Dear colleague,

The phase of a thermoreflectance signal from a thin metal film on a thick substrate follows from three heat balances: one for the film, one for the interface and one for the substrate. With a perfect interface the phase falls steadily from −π/4 to −π/2 as the frequency rises. A finite interface conductance can first lift it above −π/4. Below I derive both cases, the condition that separates them, and the ambiguity that remains when the conductance is read from a single frequency.

1. Premises and conventions

A film of thickness h and heat capacity per volume C_m lies on a half-space of conductivity k and heat capacity per volume C. Heat flows along the surface normal, and all properties are constant. The absorbed flux is uniform over the front surface of the film, which loses no heat to the outside.

The interface has a conductance G per area: the flux across it is G times the temperature drop.

The equations are linear, so the oscillating part of the temperature can be treated separately from the mean heating. I write the oscillating flux as Re[q exp(iωt)] with q real and positive, and each oscillating temperature as Re[θ exp(iωt)] with complex θ. Square roots have a positive real part. The response is H = θ_film/q, and its phase is φ = arg H. A negative φ means that the temperature lags the flux.

The reflectance change is taken as a positive real constant times the front temperature, with instrumental phase removed. The signal then has the phase φ. A negative constant would add π.

Two abbreviations will serve throughout:

c = h C_m, the heat capacity of the film per area,
e = √(kC), the effusivity of the half-space.

2. The half-space

Let x be the depth below the interface. The heat equation for the oscillating part is

k θ″ = iωC θ.

Its solutions are exp(−px) and exp(+px), with p = √(iωC/k). Since p has a positive real part, the second solution grows with depth. The oscillation must vanish far below the surface, so θ(x) = θ_s exp(−px), where θ_s is the temperature at the top of the half-space.

The flux entering there is

−k θ′(0) = k p θ_s = √(kC) √(iω) θ_s = e√(iω) θ_s.

The half-space therefore acts as a thermal admittance e√(iω), meaning flux divided by temperature. Because √i = (1+i)/√2,

e√(iω) = (1+i) e√(ω/2).

Its real and imaginary parts are equal, which is the origin of the phase −π/4.

3. The interface and the film

The same flux j crosses the interface and enters the half-space. Let θ_b be the temperature at the bottom of the film. Then

θ_b − θ_s = j/G,
θ_s = j/[e√(iω)].

Adding these gives θ_b = j [1/G + 1/(e√(iω))]. The admittance seen from the bottom of the film is

Y_s = 1/[1/G + 1/(e√(iω))].

To see when one temperature describes the film, give it a finite conductivity k_m and let z run from 0 at the front to h at the bottom. Define

σ = √(iωC_m/k_m),
η = k_m σ.

Up to a constant factor, the solution of k_m θ″ = iωC_m θ that delivers the flux Y_s θ(h) at the bottom is

θ(z) = cosh[σ(h−z)] + (Y_s/η) sinh[σ(h−z)].

Indeed, at z = h the temperature is 1 and the flux −k_m θ′ is k_m σ Y_s/η = Y_s. At the front, the flux is η sinh(σh) + Y_s cosh(σh). Dividing it by θ(0), and then dividing numerator and denominator by cosh(σh), gives the front admittance

Y_front = [Y_s + η tanh(σh)] / [1 + (Y_s/η) tanh(σh)].

Now let k_m grow without bound while h, C_m and ω stay fixed. Then σh tends to zero and tanh(σh) may be replaced by σh. The two terms containing it become

η tanh(σh) → k_m σ² h = iωhC_m = iωc,
(Y_s/η) tanh(σh) → Y_s h/k_m → 0.

This limit is the thin-transducer model. The film has one temperature, and its energy balance reads q = iωc θ_film + Y_s θ_film. Hence

H = 1/{ iωc + 1/[1/G + 1/(e√(iω))] }.

The phase has a scaling property. If c, G and e are all multiplied by one positive factor λ, H is divided by λ and φ stays the same. Phase data at any set of frequencies therefore determine at most the ratios of c, G and e. One of the three must be known independently to fix the other two.

4. The phase with a perfect interface

Let 1/G = 0. The total admittance becomes

Y = iωc + (1+i) e√(ω/2).

Since H = 1/Y, the phase of H is minus the phase of Y. The real part of Y is positive, so

tan(−φ) = Im Y/Re Y = [ωc + e√(ω/2)]/[e√(ω/2)] = 1 + c√(2ω)/e.

With τ = c²/e² this is

φ = −arctan[1 + √(2ωτ)].

The argument of the arctangent rises steadily from 1 to infinity. The phase therefore falls steadily from −π/4 at low frequency to −π/2 at high frequency, or from −45° to −90°.

The midpoint of this fall is −3π/8. Because tan(3π/8) = 1 + √2, it is reached at ωτ = 1.

For a perfect interface a measured phase yields the ratio directly:

c/e = [tan(−φ) − 1]/√(2ω).

5. The phase with a finite conductance

Introduce two dimensionless quantities:

u = e√(ω/2)/G,
β = Gc/e².

The first grows as the square root of frequency. The second is independent of frequency.

The half-space admittance is now G u(1+i), so

Y_s = G u(1+i)/(1 + u + iu).

Multiply numerator and denominator by 1 + u − iu. The denominator becomes (1+u)² + u² = 1 + 2u + 2u², and the product (1+i)(1+u−iu) equals 1 + 2u + i. Thus

Y_s = G u (1 + 2u + i)/(1 + 2u + 2u²).

The film adds iωc. From the definition of u, ω = 2G²u²/e², so ωc = 2Gβu². Dividing the imaginary part of the total admittance by its real part gives

tan(−φ) = T(u) = [1 + 2βu(1 + 2u + 2u²)]/(1 + 2u).

For G → ∞ at fixed ω, u tends to zero while 2βu keeps the value c√(2ω)/e. The result of section 4 is recovered.

The direction of the phase follows from the derivative. By the quotient rule,

T′(u) = [2(β−1) + 8βu + 20βu² + 16βu³]/(1+2u)².

The bracket rises steadily with u, and at u = 0 it equals 2(β−1). There are two cases.

(a) If Gc ≥ e², then β ≥ 1 and T′ is positive for every u > 0. The phase falls steadily from −π/4 to −π/2.

(b) If Gc < e², then β < 1 and the bracket starts negative, crosses zero once and stays positive. The phase first rises above −π/4, reaches a single maximum and then falls to −π/2.

Near u = 0 the two influences are separate: T = 1 + 2βu − 2u to first order. The film capacity increases the lag through 2βu, and the interface resistance reduces it through −2u.

In case (b) the phase returns to −π/4 where T = 1. This requires β(1 + 2u + 2u²) = 1, whose positive root is

u_c = [√(2/β − 1) − 1]/2.

The corresponding frequency is f_c = G²u_c²/(πe²). At every frequency between zero and f_c the phase lies above −π/4.

At high frequency T approaches 2βu² = ωc/G. The lag then tends to π/2 in both cases.

6. Reading G from the phase

Suppose that c and e are known and G is sought from φ at one frequency. Set γ = c√(2ω)/e, which does not contain G. Since 2βu = γ, the phase formula becomes

T = γ + (1 + 2γu²)/(1 + 2u).

Two different values u₁ and u₂ give the same phase if

(1 + 2γu₁²)(1 + 2u₂) = (1 + 2γu₂²)(1 + 2u₁).

Collect all terms on one side and divide by 2(u₂ − u₁), which is nonzero. What remains is

γ(u₁ + u₂ + 2u₁u₂) = 1.

Now insert u₁ = e√(ω/2)/G and u₂ = e√(ω/2)/G′. Then γu₁ = ωc/G and γu₂ = ωc/G′, and the condition becomes

ωc [1/G + 1/G′ + e√(2ω)/(GG′)] = 1.

Solving for the second conductance gives

G′ = ωc [G + e√(2ω)]/(G − ωc).

This is positive when ωc < G. A single phase reading then admits two conductances, which merge into one if G′ = G.

A second frequency removes the ambiguity. For a fixed pair of different conductances, the left side of the condition rises steadily with ω and can equal 1 at one frequency at most. The two candidates therefore predict different phases at every other frequency.

7. Illustration: aluminium on sapphire

Take a film of 80 nm aluminium on sapphire and modulation frequencies from 1 to 30 MHz. The sapphire conductivity is 30 W/(m K) at 300 K (compiled value, Toher 2017), used here for heat flow along the normal.

The other parameters are assumed:

C = 3.1 × 10⁶ J/(m³ K) for the substrate,
C_m = 2.4 × 10⁶ J/(m³ K) for the film,
G = 10⁸ W/(m² K) for the interface,
k_m = 150 W/(m K) for the film, used to test the single-temperature description.

The results below belong to this model stack.

The film capacity is c = 0.192 J/(m² K), and τ = 0.396 ns. The deciding ratio is β = Gc/e² = 0.206. It is below 1, so case (b) applies.

The phases in degrees are listed in this order: perfect interface; finite G with a single film temperature; finite G with the finite film conductivity k_m.

1 MHz: -47.0; -39.3; -38.9
3 MHz: -48.3; -37.4; -36.9
10 MHz: -50.7; -37.5; -36.8
30 MHz: -54.2; -44.1; -43.4

The last two values differ by less than one degree at each listed frequency, so the single-temperature description holds to that accuracy there.

With a perfect interface the phase would fall throughout the band. Its midpoint −3π/8 would lie at 402 MHz, above the band. With the assumed G and a single film temperature, the phase instead rises to a maximum of -36.9° at 5.70 MHz. It returns to −45° at 32.5 MHz, which is also above 30 MHz. The whole band therefore lies above −45°, and a fit that set 1/G = 0 could not reproduce these phases for any positive c/e.

The ambiguity of section 6 appears at 10 MHz. There the conductance G′ = 2.85 × 10⁷ W/(m² K) gives the same phase, -37.5°, as the assumed G. At 30 MHz the two candidates separate: G gives -44.1° and G′ gives -58.3°. With c and e known, this pair of frequencies distinguishes them by 14.1 degrees.

The curves for G and G′ cross at 10 MHz and separate on either side of it. Plotted is the phase against modulation frequency for these two conductances and for a perfect interface, with a single film temperature and with c and e fixed at the values of this stack. Both curves with a finite conductance rise above −π/4 before they fall, while the curve for the perfect interface stays below −π/4 and falls throughout.

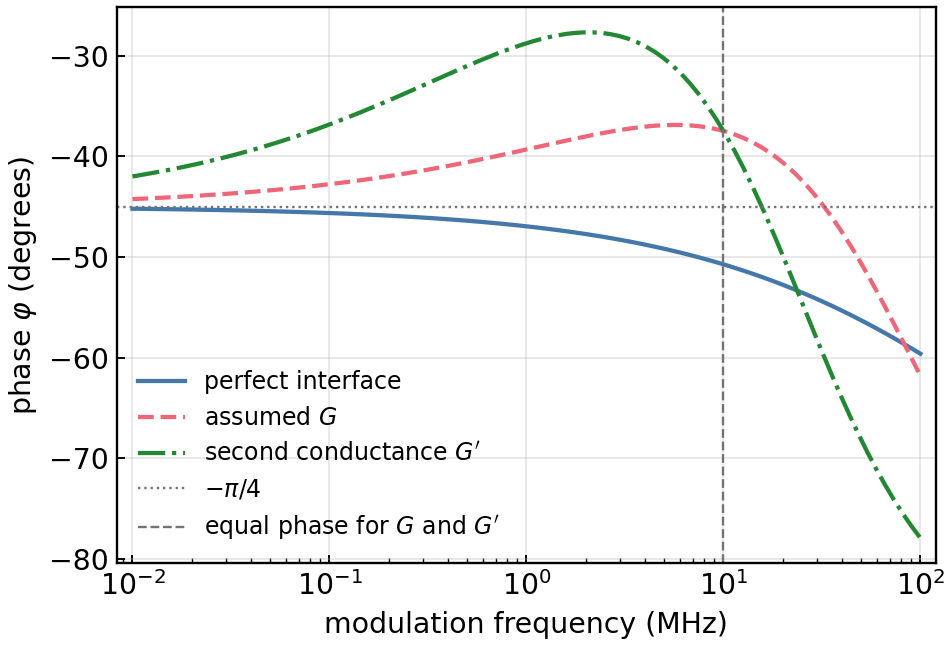

